Appendix A. Optimum growth rate for bismuth incorporation in a dilute bismide

A.1 Premises and notation

The alloy GaAs₁₋ₓBiₓ is described as a stack of anion layers of equal spacing a, each site of which holds either As or Bi. Amounts of Bi are counted per anion site of one layer, so that they are pure numbers and all rates have the unit s⁻¹. The growth rate G is the number of anion layers added per unit time, and the growth velocity is v = aG. The letters d and e denote rate constants. The exponential function is written exp, and a prime denotes a time derivative.

Bismuth is assigned to three regions. The adsorbed layer lies on top of the crystal and has the Bi coverage q, with q = 1 for one adsorbed atom per site. The exchange layer is the uppermost anion layer of the crystal and has the Bi fraction x. The bulk comprises all layers below it. The model consists of the following premises.

P1. Growth. The group III supply fixes G, independently of the Bi coverage and of the arsenic supply. In a short time δt each site is covered by a new layer with probability Gδt, whatever time has passed since it was last covered.

P2. Supply. The vapour delivers Bi to the adsorbed layer at the rate J per site. Adsorbed atoms are laterally mixed, and an atom that enters the adsorbed layer finds a place in it as long as q < 1. The model is defined for this range of coverage.

P3. Desorption. An adsorbed Bi atom desorbs with the rate constant d and does not return. The loss per site is dq.

P4. Burial. When a site is covered, its new anion is Bi with probability q and As otherwise. Bismuth thus passes from the adsorbed layer to the exchange layer at the rate Gq.

P5. Expulsion. A Bi atom in the exchange layer is replaced by As with the rate constant e and returns to the adsorbed layer. The transfer per site is ex.

P6. Freezing. When a site is covered, its former occupant becomes part of the bulk, where no exchange or diffusion takes place. Bismuth thus passes from the exchange layer to the bulk at the rate Gx.

P7. Conditions. The temperature is fixed. The quantities J, G, d and e are positive, uniform over the surface and constant during growth. Unless another constraint is stated, J, d and e keep their values when growth at different G is compared.

By P6 the bulk gains Bi at the rate Gx and anion sites at the rate G. The Bi fraction of the material being frozen in is the ratio of the two, which is x. The composition of the grown alloy is therefore found by solving for the composition of the exchange layer.

A.2 Balance equations and steady state

The adsorbed layer gains Bi by supply and expulsion and loses it by desorption and burial. Premises P2 to P5 give

q′(t) = J − (d + G)q(t) + ex(t).   (A1)

The exchange layer gains Bi by burial and loses it by expulsion and freezing. Premises P4 to P6 give

x′(t) = Gq(t) − (e + G)x(t).   (A2)

Burial and expulsion move atoms between these two layers, so they cancel in the sum of the equations:

q′(t) + x′(t) = J − dq(t) − Gx(t).   (A3)

Equation (A3) expresses the conservation of Bi: the supply is stored in the two layers, desorbed or frozen into the bulk.

From here on, q and x without an argument denote the steady values, for which both time derivatives vanish. Equation (A2) then yields

x = qG/(G + e).   (A4)

Because e is positive, x is smaller than q, and the condition q < 1 also secures x < 1. In the steady state (A3) becomes

J = dq + Gx.   (A5)

Solving (A4) for q and inserting the result in (A5) gives

J = x[d(G + e)/G + G].   (A6)

With the abbreviation

D = G² + d(G + e),   (A7)

the bracket in (A6) equals D/G. The steady composition and, through (A4), the steady coverage are

x = JG/D = JG/[G² + d(G + e)],   (A8)

q = J(G + e)/D.   (A9)

These results hold under P1 to P7 provided that the value (A9) is below 1. The incorporation efficiency η is defined as the fraction of the supplied Bi that reaches the bulk:

η = Gx/J = G²/D.   (A10)

The desorbed fraction is dq/J = d(G + e)/D, and by (A7) the two fractions add up to 1.

A.3 The path of a single atom

The efficiency can also be obtained by following one atom, which identifies the origin of each term in D. An adsorbed atom leaves the adsorbed layer by burial, with the rate constant G, or by desorption, with the rate constant d. It is still adsorbed after a time t with probability exp[−(G + d)t], and it is buried in the next interval δt with probability Gδt. Integration over all t gives the probability that burial comes first:

p₁ = G/(G + d).

In the exchange layer freezing competes with expulsion. The same integral with e in place of d gives the probability that freezing comes first:

p₂ = G/(G + e).

An expelled atom is back in the adsorbed layer and, since the rate constants do not depend on its past, has the same prospects as a newly supplied atom. One cycle of burial and expulsion has the probability p₁(1 − p₂). The atom reaches the bulk after n such cycles with probability p₁p₂[p₁(1 − p₂)]ⁿ. The ratio of this geometric series is below 1, and the sum over n = 0, 1, 2, … is

η = p₁p₂/[1 − p₁(1 − p₂)] = G²/[(G + d)(G + e) − Ge].   (A11)

The last denominator equals G² + dG + de, so (A11) agrees with (A10). The constant e enters this denominator through the product de. Expulsion therefore lowers the efficiency by exposing an atom to desorption again: in the limit d → 0 the efficiency tends to 1 for any fixed e and G.

A.4 Approach to the steady state

Equations (A1) and (A2) are linear, so the deviations q(t) − q and x(t) − x obey the same equations with J removed. A solution proportional to exp(−kt) exists if the determinant of the resulting system vanishes:

(d + G − k)(e + G − k) − eG = 0.   (A12)

Expanded, this reads k² − (2G + d + e)k + D = 0. Its roots are

k₁ = ½{2G + d + e − √[(d − e)² + 4eG]},
k₂ = ½{2G + d + e + √[(d − e)² + 4eG]}.   (A13)

The radicand is positive, so the roots are real and distinct. Their sum 2G + d + e and their product D are positive, so both roots are positive. Every deviation therefore decays, and the steady state is stable. The slower mode has the time constant 1/k₁, during which a thickness aG/k₁ is grown.

It remains to check that the coverage does not pass through 1 on its way to a steady value below 1. Let the Bi supply be switched on at t = 0 over a Bi-free crystal, so that q(0) = x(0) = 0. Equation (A2) then requires x′(0) = 0. The combination of the steady value and the two modes that meets these conditions is

x(t) = x{1 − [k₂ exp(−k₁t) − k₁ exp(−k₂t)]/(k₂ − k₁)}.   (A14)

Differentiation, together with k₁k₂x = Dx = JG, gives

x′(t) = JG[exp(−k₁t) − exp(−k₂t)]/(k₂ − k₁),

which is positive for t > 0. The time derivative of (A2) is Gq′(t) = x″(t) + (e + G)x′(t), and hence

q′(t) = J[(e + G − k₁)exp(−k₁t) + (k₂ − e − G)exp(−k₂t)]/(k₂ − k₁).   (A15)

The left side of (A12) is an upward-opening parabola in k and takes the negative value −eG at k = e + G. Thus e + G lies between k₁ and k₂, and both coefficients in (A15) are positive. The coverage rises monotonically to its steady value, so the condition q < 1 on the steady state covers the whole transient from a Bi-free start.

A.5 The optimum growth rate

At fixed J the composition is largest where J/x is smallest. From (A8),

J/x = G + d + de/G.   (A16)

Each of the three terms is positive, so x < J/G and x < JG/(de). The first bound describes dilution: even if every supplied atom were retained, it would be shared among more sites as G increases. The second bound describes the loss by expulsion followed by desorption, which grows as the stay in the exchange layer lengthens. By (A16) the ratio of x to the first bound tends to 1 for G → ∞, and its ratio to the second bound tends to 1 for G → 0. The expression (A8) therefore vanishes in both limits.

Completing the square in (A16) gives

J/x = d + 2√(de) + [√G − √(de/G)]².   (A17)

The square is non-negative and vanishes at the single point where G² = de. The optimum growth rate and the maximum Bi fraction are consequently

G* = √(de),   (A18)

x* = J/[d + 2√(de)].   (A19)

The optimum is the geometric mean of the rate constants of desorption and expulsion, and it is the point at which the two bounds cross. It does not depend on J, whereas x* is proportional to J.

It is convenient to introduce r = √(e/d), so that G* = dr and e = dr². Equation (A4) gives q/x = 1 + r at the optimum. With (A10) and (A19), the composition, coverage and efficiency there are

x* = J/[d(1 + 2r)],
q* = (1 + r)x*,
η* = r/(1 + 2r).   (A20)

Since η* < 1/2 for every finite r, more than half of the supplied Bi desorbs at the growth rate that gives the richest alloy.

The width of the maximum follows on writing G = G* exp(s). Equation (A16) becomes J/x = d + 2G* cosh s. Dividing J/x* = d + 2G* by this expression and using η* = G*/(d + 2G*) gives

x/x* = 1/[1 + 2η*(cosh s − 1)].   (A21)

The right side is even in s, so two growth rates whose product is G*² give the same composition. For a chosen fraction f between 0 and 1, the inequality x ≥ fx* holds in the window

G* exp(−σ) ≤ G ≤ G* exp(σ), with cosh σ = 1 + (1 − f)/(2fη*).   (A22)

If G is twice or half the optimum, cosh s = 5/4 and x/x* = 1/(1 + η*/2). Because η* < 1/2, this ratio exceeds 4/5. These statements apply at those growth rates for which q < 1.

The maximum depends on the constraint in P7 that J is held fixed. If instead J is raised in proportion to G, with J = ρG and constant ρ, then (A8) becomes x = ρ/(1 + d/G + de/G²). This denominator decreases with G, so x rises monotonically and has no maximum at a finite growth rate.

A.6 The range in which q < 1

Dividing the numerator and denominator of (A9) by G + e gives

q = J/[d + G²/(G + e)].   (A23)

The derivative of G²/(G + e) with respect to G is G(G + 2e)/(G + e)², which is positive. At fixed J the coverage therefore falls monotonically, from J/d for G → 0 to zero for G → ∞. Two cases follow.

If J ≤ d, the coverage is below 1 at every positive growth rate, and (A8) holds along the whole curve.

If J > d, the condition q < 1 is equivalent to G² − (J − d)(G + e) > 0. This quadratic in G has one negative and one positive root, and the condition is met above the positive one:

G > Gₘ = ½{J − d + √[(J − d)² + 4(J − d)e]}.   (A24)

The optimum belongs to the admissible range if q* < 1. By (A20) this means

J < d(1 + 2r)/(1 + r).   (A25)

The limit on the right lies between d and 2d. For a supply at or above this limit, Gₘ ≥ G*, and x decreases with G throughout the admissible range. For a supply below it, the maximum (A19) is attained, and (A20) bounds its height:

x* < 1/(1 + r) = √d/(√d + √e).   (A26)

A.7 Raised arsenic supply

One further premise connects the model to the arsenic supply.

P8. Expulsion is of first order in the arsenic supply, so that e = ye₀, where y is the supply divided by a reference value and e₀ is the rate constant at that reference. The quantities J and d do not depend on y.

At fixed G, logarithmic differentiation of (A8) and (A9) gives

∂ ln x/∂ ln y = −de/D,
∂ ln q/∂ ln y = eG²/[(G + e)D].   (A27)

A higher arsenic supply thus lowers the Bi fraction of the solid and raises the Bi coverage at every admissible growth rate. With r₀ = √(e₀/d), so that r = r₀√y, equations (A18) and (A20) give

G*(y) = G*(1)√y,
x*(y)/x*(1) = (1 + 2r₀)/(1 + 2r₀√y).   (A28)

For y > 1 the last denominator is larger than 1 + 2r₀ and smaller than (1 + 2r₀)√y. The maximum therefore moves to faster growth and falls by a factor that lies between 1/√y and 1. No change of G at fixed J restores the original maximum.

Part of the loss is recovered by moving G from the old optimum to the new one. Relative to the new optimum, the old one has exp(s) = 1/√y, so that 2(cosh s − 1) = √y + 1/√y − 2. Equation (A21) then gives the factor by which this adjustment raises the composition:

g = 1 + η*(y)(√y + 1/√y − 2).   (A29)

The rest of the loss can be made up through the Bi supply, because x* is proportional to J and G* is independent of it. The supply J₂ that restores the value x*(1) at the new optimum, and the coverage q₂ that accompanies it, follow from (A28) and (A20):

J₂ = J(1 + 2r₀√y)/(1 + 2r₀),
q₂ = (1 + r₀√y)x*(1).   (A30)

This compensation lies within the range of the model if q₂ < 1.

A.8 Numerical illustration: GaAsBi at raised arsenic supply

Consider a model GaAsBi surface with the assumed parameters J = 0.1 s⁻¹, d = 0.2 s⁻¹, e₀ = 5 s⁻¹ and a = 0.28 nm. All values below are results for this model. Since J < d, the coverage stays below J/d = 0.50 at every growth rate and arsenic supply, and the formulas of Section A.5 apply along the whole curve.

At the reference supply, y = 1, equation (A18) gives G* = 1 s⁻¹, a growth velocity of 0.280 nm/s. By (A20) the maximum Bi fraction is 4.55 %, the coverage is 0.273 and the efficiency is 0.455.

Let the arsenic supply be raised by the factor y = 4, so that e = 20 s⁻¹. The optimum doubles to G* = 2 s⁻¹, or 0.560 nm/s. The maximum falls to 2.38 %, which is 0.524 times its former value, with a coverage of 0.262 and an efficiency of 0.476. Equations (A8) and (A9) give the following compositions and coverages.

G (s⁻¹) | x (%), y = 1 | q, y = 1 | x (%), y = 4 | q, y = 4
0.25 | 2.25 | 0.472 | 0.608 | 0.492
0.5 | 3.70 | 0.407 | 1.15 | 0.471
1 | 4.55 | 0.273 | 1.92 | 0.404
2 | 3.70 | 0.130 | 2.38 | 0.262
4 | 2.25 | 0.0506 | 1.92 | 0.115
8 | 1.20 | 0.0195 | 1.15 | 0.0402

In each composition column, the entries at twice and at half the optimum rate are equal, as (A21) requires. At the raised supply, the window (A22) for f = 0.9 extends from 1.24 to 3.23 s⁻¹, and the old optimum lies below it. Growth continued at the old optimum gives a Bi fraction of 1.92 %. Moving to the new optimum raises this by the factor g = 1.24 of (A29). At the new optimum the slower time constant from (A13) is 2.84 s, which corresponds to 1.59 nm of growth.

By (A30), the original Bi fraction is restored at the new optimum with the supply J₂ = 0.191 s⁻¹. The coverage is then q₂ = 0.500, which is below 1. At the raised arsenic supply the model therefore regains a Bi fraction of 4.55 % when the growth rate is doubled and the Bi supply is multiplied by 1.91.

Can a change of growth rate alone make up for a raised arsenic supply? The plot of (A8) against G, with d = 0.2 s⁻¹ and e₀ = 5 s⁻¹, shows that it cannot: at J = 0.1 s⁻¹, raising y from 1 to 4 moves the optimum from 1 to 2 s⁻¹ but lowers the Bi fraction at every growth rate. With the larger Bi supply J₂ = 0.191 s⁻¹, the maximum returns to 4.55 % and stays at the new optimum.

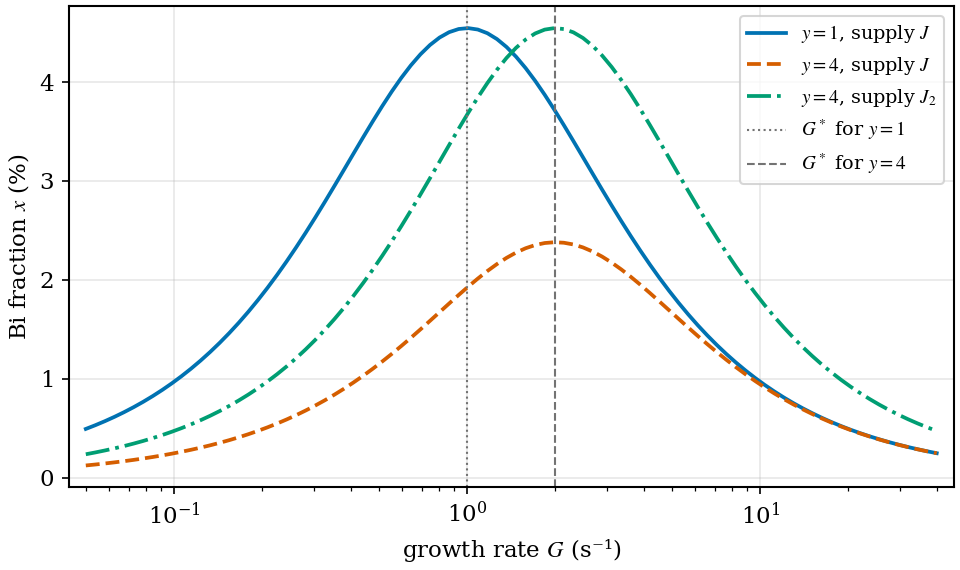

